# Classical isomorphism of the quantum partition function

## Premises and result

A nucleus of mass $m$ moves along a coordinate $q$ with $H=K+V(q)$ and $K=p^2/2m$. The potential is real, continuous and bounded below, and $\int e^{-\beta V}dq$ is finite, where $\beta=1/k_BT$. Position and momentum integrals run over the real line. The partition function is $Z=\operatorname{Tr}e^{-\beta H}$.

For an integer $P\ge1$ set $\beta_P=\beta/P$, $\omega_P=P/(\beta\hbar)$ and $q_{P+1}=q_1$. The result to be derived is $Z=\lim_{P\to\infty}Z_P$, with

$$Z_P=\left(\frac{mP}{2\pi\beta\hbar^2}\right)^{P/2}\int d^Pq\;e^{-\beta_PU_P},\qquad U_P=\sum_{j=1}^{P}\left[\tfrac12m\omega_P^2(q_j-q_{j+1})^2+V(q_j)\right].\tag{1}$$

This is the configuration integral of a classical ring of $P$ beads at inverse temperature $\beta_P$. Neighbours are joined by springs of constant $m\omega_P^2$, and each bead feels $V$. For $P=1$ the spring term vanishes, leaving the classical partition function $Z_1=\lambda^{-1}\int e^{-\beta V}dq$, with $\lambda=(2\pi\beta\hbar^2/m)^{1/2}$.

For $\tau>0$, an inverse energy, define

$$\rho_0(q,q';\tau)=\left(\frac{m}{2\pi\hbar^2\tau}\right)^{1/2}\exp\left[-\frac{m(q-q')^2}{2\hbar^2\tau}\right].\tag{2}$$

Since $m/(2\hbar^2\beta_P)=\beta_Pm\omega_P^2/2$, Eq. (1) is equivalent to

$$Z_P=\int d^Pq\prod_{j=1}^{P}\rho_0(q_{j+1},q_j;\beta_P)\,e^{-\beta_PV(q_j)}.\tag{3}$$

Each route has to produce (3) and establish its limit.

## Route A: operator splitting

**Split.** Write $e^{-\beta H}=(e^{-\beta_PH})^P$ and replace each factor by the symmetric Trotter product

$$S=e^{-\beta_PV/2}\,e^{-\beta_PK}\,e^{-\beta_PV/2}.$$

**Evaluate one factor.** The outer operators are diagonal in position and the inner one in momentum. With $\langle q|p\rangle=(2\pi\hbar)^{-1/2}e^{ipq/\hbar}$, completing the square gives

$$\langle q|e^{-\beta_PK}|q'\rangle=\int\frac{dp}{2\pi\hbar}\,e^{-\beta_Pp^2/2m+ip(q-q')/\hbar}=\rho_0(q,q';\beta_P).$$

Hence

$$\langle q|S|q'\rangle=e^{-\beta_PV(q)/2}\,\rho_0(q,q';\beta_P)\,e^{-\beta_PV(q')/2}.$$

**Take the trace.** Insert a complete set of position states between successive factors:

$$\operatorname{Tr}S^P=\int d^Pq\prod_{j=1}^{P}\langle q_{j+1}|S|q_j\rangle .$$

The trace closes the chain, $q_{P+1}=q_1$. Each $q_j$ occurs in two adjacent kernels, so its two half-weights combine to $e^{-\beta_PV(q_j)}$. This is (3), and $\operatorname{Tr}S^P=Z_P$.

**Take the limit.** For this step assume that $V$ is smooth and that the expansion in $\beta_P$ may be traced term by term as an asymptotic series with finite coefficients. The symmetric Baker–Campbell–Hausdorff formula gives

$$\ln S=-\beta_P\left[H+\beta_P^2D+O(\beta_P^4)\right],\qquad D=\tfrac1{12}[K,[K,V]]-\tfrac1{24}[V,[V,K]].$$

Even powers are absent from $\ln S$ because $S(\beta_P)S(-\beta_P)=1$ as a formal series. Multiplying by $P$, exponentiating and using the cyclic property of the trace,

$$Z_P=Z\left[1-\beta\beta_P^2\langle D\rangle+O(P^{-4})\right],\qquad\langle X\rangle=\frac{\operatorname{Tr}(Xe^{-\beta H})}{Z}.$$

Cyclicity also gives $\langle[H,X]\rangle=0$. Choosing $X=[K,V]$ yields $\langle[K,[K,V]]\rangle=\langle[V,[V,K]]\rangle$, so $\langle D\rangle=\tfrac1{24}\langle[V,[V,K]]\rangle$. In the position representation,

$$[V,K]=\frac{\hbar^2}{m}\left(\frac{V''}{2}+V'\partial_q\right),\qquad[V,[V,K]]=-\frac{\hbar^2}{m}V'^2 .$$

Therefore

$$\frac{Z_P}{Z}=1+\frac{\beta^3\hbar^2\langle V'^2\rangle}{24\,mP^2}+O(P^{-4}).\tag{4}$$

Thus $Z_P\to Z$, from above at large $P$.

## Route B: the Bloch equation as a diffusion problem

**Free diffusion.** The kernel $\rho(q,q';\tau)=\langle q|e^{-\tau H}|q'\rangle$ obeys the Bloch equation

$$\partial_\tau\rho=\frac{\hbar^2}{2m}\partial_q^2\rho-V(q)\rho,\qquad\rho(q,q';0)=\delta(q-q').\tag{5}$$

For $V=0$ this is a diffusion equation with coefficient $\hbar^2/2m$, and substitution shows that (2) solves it. So $\rho_0$ is the transition density of a Brownian motion $q(s)$ whose increments over an interval $\tau$ have variance $\hbar^2\tau/m$. This process is Markovian, and its paths are continuous with probability one.

**Weight the paths.** Let $\mathbb E_{q'\to q}$ average over paths conditioned on $q(0)=q'$ and $q(\tau)=q$. Define

$$\tilde\rho(q,q';\tau)=\rho_0(q,q';\tau)\,\mathbb E_{q'\to q}[W(\tau)],\qquad W(\tau)=\exp\left[-\int_0^\tau V(q(s))\,ds\right].$$

First take $V$ bounded. Along each path $dW/ds=-VW$, so

$$W(\tau)=1-\int_0^\tau V(q(s))\,W(s)\,ds .$$

Average this identity, conditioning on $q(s)=y$. The density of $y$ is $\rho_0(q,y;\tau-s)\rho_0(y,q';s)/\rho_0(q,q';\tau)$. By the Markov property, the path before $s$ is then independent of the path after $s$. Hence

$$\tilde\rho(q,q';\tau)=\rho_0(q,q';\tau)-\int_0^\tau ds\int dy\;\rho_0(q,y;\tau-s)\,V(y)\,\tilde\rho(y,q';s).$$

This is the integral form of (5). Its $n$th iterate is bounded by $\rho_0\,(\tau\sup|V|)^n/n!$, so the iteration converges to a unique solution and $\tilde\rho=\rho$. This identity is the Feynman–Kac formula.

For $V$ unbounded above, apply it to $\min(V,n)$ and let $n\to\infty$. The path averages converge by dominated convergence. The operators $e^{-\tau H}$ converge strongly by the monotone convergence theorem for quadratic forms. The formula therefore carries over.

**Close the paths.** The operator $e^{-\beta H}$ is positive and its kernel is continuous, so its trace is the integral of the diagonal. Write a closed path as $x+b(s)$, where the Brownian bridge $b$ has $b(0)=b(\beta)=0$ and a distribution independent of $x$. With $\rho_0(x,x;\beta)=1/\lambda$,

$$Z=\frac1\lambda\int dx\;\mathbb E[F],\qquad F=\exp\left[-\int_0^\beta V(x+b(s))\,ds\right].\tag{6}$$

**Sample the paths.** Put $s_j=(j-1)\beta_P$ and $q_j=x+b(s_j)$, so that $q_1=x$. Replace the integral in $F$ by a Riemann sum:

$$F_P=\exp\left[-\beta_P\sum_{j=1}^PV(q_j)\right].$$

By the Markov property, the joint density of $q_2,\dots,q_P$ at given $q_1$ is

$$\frac{\prod_{j=1}^P\rho_0(q_{j+1},q_j;\beta_P)}{\rho_0(q_1,q_1;\beta)}=\lambda\prod_{j=1}^P\rho_0(q_{j+1},q_j;\beta_P).$$

The factor $\lambda$ cancels the one in (6), and $\lambda^{-1}\int dx\,\mathbb E[F_P]$ becomes (3). In this route the springs are the probability density of the sampled points.

**Take the limit.** Along a continuous path $V$ is continuous in $s$, so $F_P\to F$. Convexity of the exponential (Jensen's inequality) gives

$$0\le F_P\le G_P=\frac1P\sum_{j=1}^Pe^{-\beta V(x+b(s_j))},\qquad G_P\to G=\frac1\beta\int_0^\beta e^{-\beta V(x+b(s))}ds .$$

Shifting $x$ in each term shows that $\int dx\,G_P=\int dx\,G=\lambda Z_1$ for every path. The bounds thus converge pointwise, and their integrals equal the finite integral of their limit. These are the conditions of the generalised dominated convergence theorem, which gives

$$\lim_{P\to\infty}Z_P=Z,\qquad Z_P\le Z_1,\qquad Z\le Z_1.\tag{7}$$

## Bead momenta and static averages

Give bead $j$ a momentum $p_j$ and any mass $\mu_j>0$. The Gaussian integral

$$\left(\frac{m}{2\pi\beta_P\hbar^2}\right)^{1/2}=\left(\frac{m}{\mu_j}\right)^{1/2}\int\frac{dp_j}{2\pi\hbar}\,e^{-\beta_Pp_j^2/2\mu_j}$$

turns (1) into a phase-space integral:

$$Z_P=\prod_{j=1}^P\left(\frac{m}{\mu_j}\right)^{1/2}\int\frac{d^Pp\,d^Pq}{(2\pi\hbar)^P}\,e^{-\beta_PH_P},\qquad H_P=\sum_{j=1}^P\frac{p_j^2}{2\mu_j}+U_P .$$

The springs in $U_P$ keep the physical mass $m$.

For a bounded continuous function $A(q)$, insert $A(x)$ in (6). The same convergence argument and the cyclic symmetry of the ring give

$$\langle A\rangle=\lim_{P\to\infty}\left\langle\frac1P\sum_{j=1}^PA(q_j)\right\rangle_P ,$$

where $\langle\cdot\rangle_P$ is the normalised average with weight $e^{-\beta_PH_P}$. The momentum integrals cancel between numerator and denominator. Static averages of functions of position are therefore independent of the $\mu_j$ at every $P$.

## Model: an H adatom on Ni

Take an H atom of mass 1.008 amu on a cube face of a Ni contact at 150 K. The model holds the substrate rigid and keeps one coordinate, the displacement $q$ along the surface normal. Its potential is $V=m\omega^2q^2/2$, with an assumed quantum $\hbar\omega$ of 80 meV. All numbers below are the model's. The ratio $u=\beta\hbar\omega$ is 6.19.

An orthogonal transformation to the Fourier modes of the ring diagonalises $U_P$, with force constants $m\Omega_k^2$:

$$\Omega_k^2=\omega^2+4\omega_P^2\sin^2(\pi k/P),\qquad k=0,\dots,P-1 .$$

Each mode contributes $1/(\beta_P\hbar\Omega_k)$ to (1). Define $\theta$ by $\sinh(\theta/2)=u/2P$, so that $(\beta_P\hbar\Omega_k)^2=2\cosh\theta-2\cos(2\pi k/P)$. Factorising $z^P-1$ over the roots of unity shows that the product of these terms is $4\sinh^2(P\theta/2)$. Thus

$$Z_P=\frac1{2\sinh(P\theta/2)},\qquad\langle q^2\rangle_P=-\frac{1}{\beta m\omega}\frac{\partial\ln Z_P}{\partial\omega}=\frac{\hbar}{2m\omega}\,\frac{\coth(P\theta/2)}{\sqrt{1+(u/2P)^2}}.\tag{8}$$

Since $P\theta/2=u/2-u^3/(48P^2)+O(P^{-4})$, the limit is $Z=1/[2\sinh(u/2)]$, the sum over the levels $\hbar\omega(n+\tfrac12)$. The leading relative error is $u^3\coth(u/2)/(48P^2)$. Equation (4) gives the same value, because $\langle V'^2\rangle=m^2\omega^4\langle q^2\rangle$ and $\langle q^2\rangle=(\hbar/2m\omega)\coth(u/2)$.

| $P$ | $Z_P/Z-1$ from (8) | $P^{-2}$ term of (4) | $\langle q^2\rangle_P^{1/2}$ (Å) |
|---|---|---|---|
| 1 | 2.56 | 4.96 | 0.0915 |
| 4 | 0.282 | 0.310 | 0.144 |
| 8 | 0.0754 | 0.0775 | 0.156 |
| 16 | 0.0192 | 0.0194 | 0.160 |
| 64 | 0.00121 | 0.00121 | 0.161 |
| $\infty$ | 0 | 0 | 0.161 |

The quantum width is 1.76 times the classical one. Bringing $Z_P$ within 1 % of $Z$ takes 23 beads.

The plot below shows the relative error $Z_P/Z-1$ of the adatom at $u$ = 6.19, with (8) drawn as a continuous function of $P$ and with the 1 % tolerance marked. The error is positive and falls steadily as beads are added. The $P^{-2}$ term of (4) overestimates it for the smallest rings, but the two curves merge into a line of slope $-2$ on the logarithmic axes, so that term alone gives a good estimate of the number of beads needed.

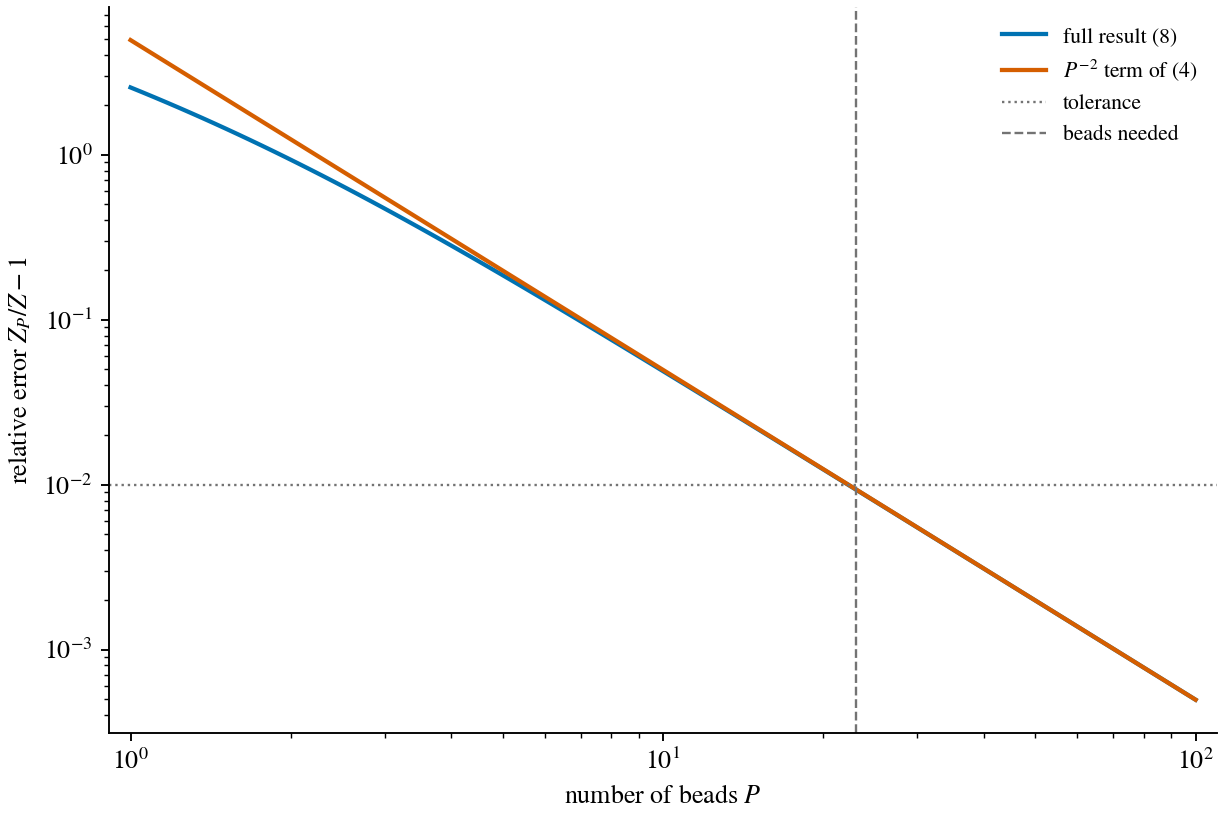

With all $\mu_j=\mu$, mode $k$ oscillates under $H_P$ at the frequency $\Omega_k\sqrt{m/\mu}$. The trajectories therefore depend on the bead mass, while the averages (8) do not.

## What each route assumes

**Both routes** assume canonical equilibrium of a single particle, a kinetic energy $p^2/2m$ with constant mass, and a potential that depends on position alone. The potential is continuous and bounded below, with $\int e^{-\beta V}dq$ finite. For the adatom this means a confining well on a fixed potential surface.

**Route A** uses the completeness of position and momentum states and the cyclic property of the trace. These suffice to identify $\operatorname{Tr}S^P$ with (1) at each $P$. Its limit assumes in addition a smooth $V$, finite thermal averages of the nested commutators, and an expansion that may be traced term by term. In return it gives the rate $P^{-2}$ and the coefficient in (4). The replacement made at finite $P$ is that of the operator $e^{-\beta_PH}$ by $S$.

**Route B** uses the Bloch equation, the existence of Brownian motion with continuous paths, the Markov property and the convergence theorems named above. It needs a positive, normalised free kernel, which (2) supplies. It takes no derivative of $V$, so it also covers a well with a kink, such as $V\propto|q|$. It gives the limit and the bounds (7), but no rate. The replacement made at finite $P$ is that of the integral of $V$ along each path by a sum over $P$ points.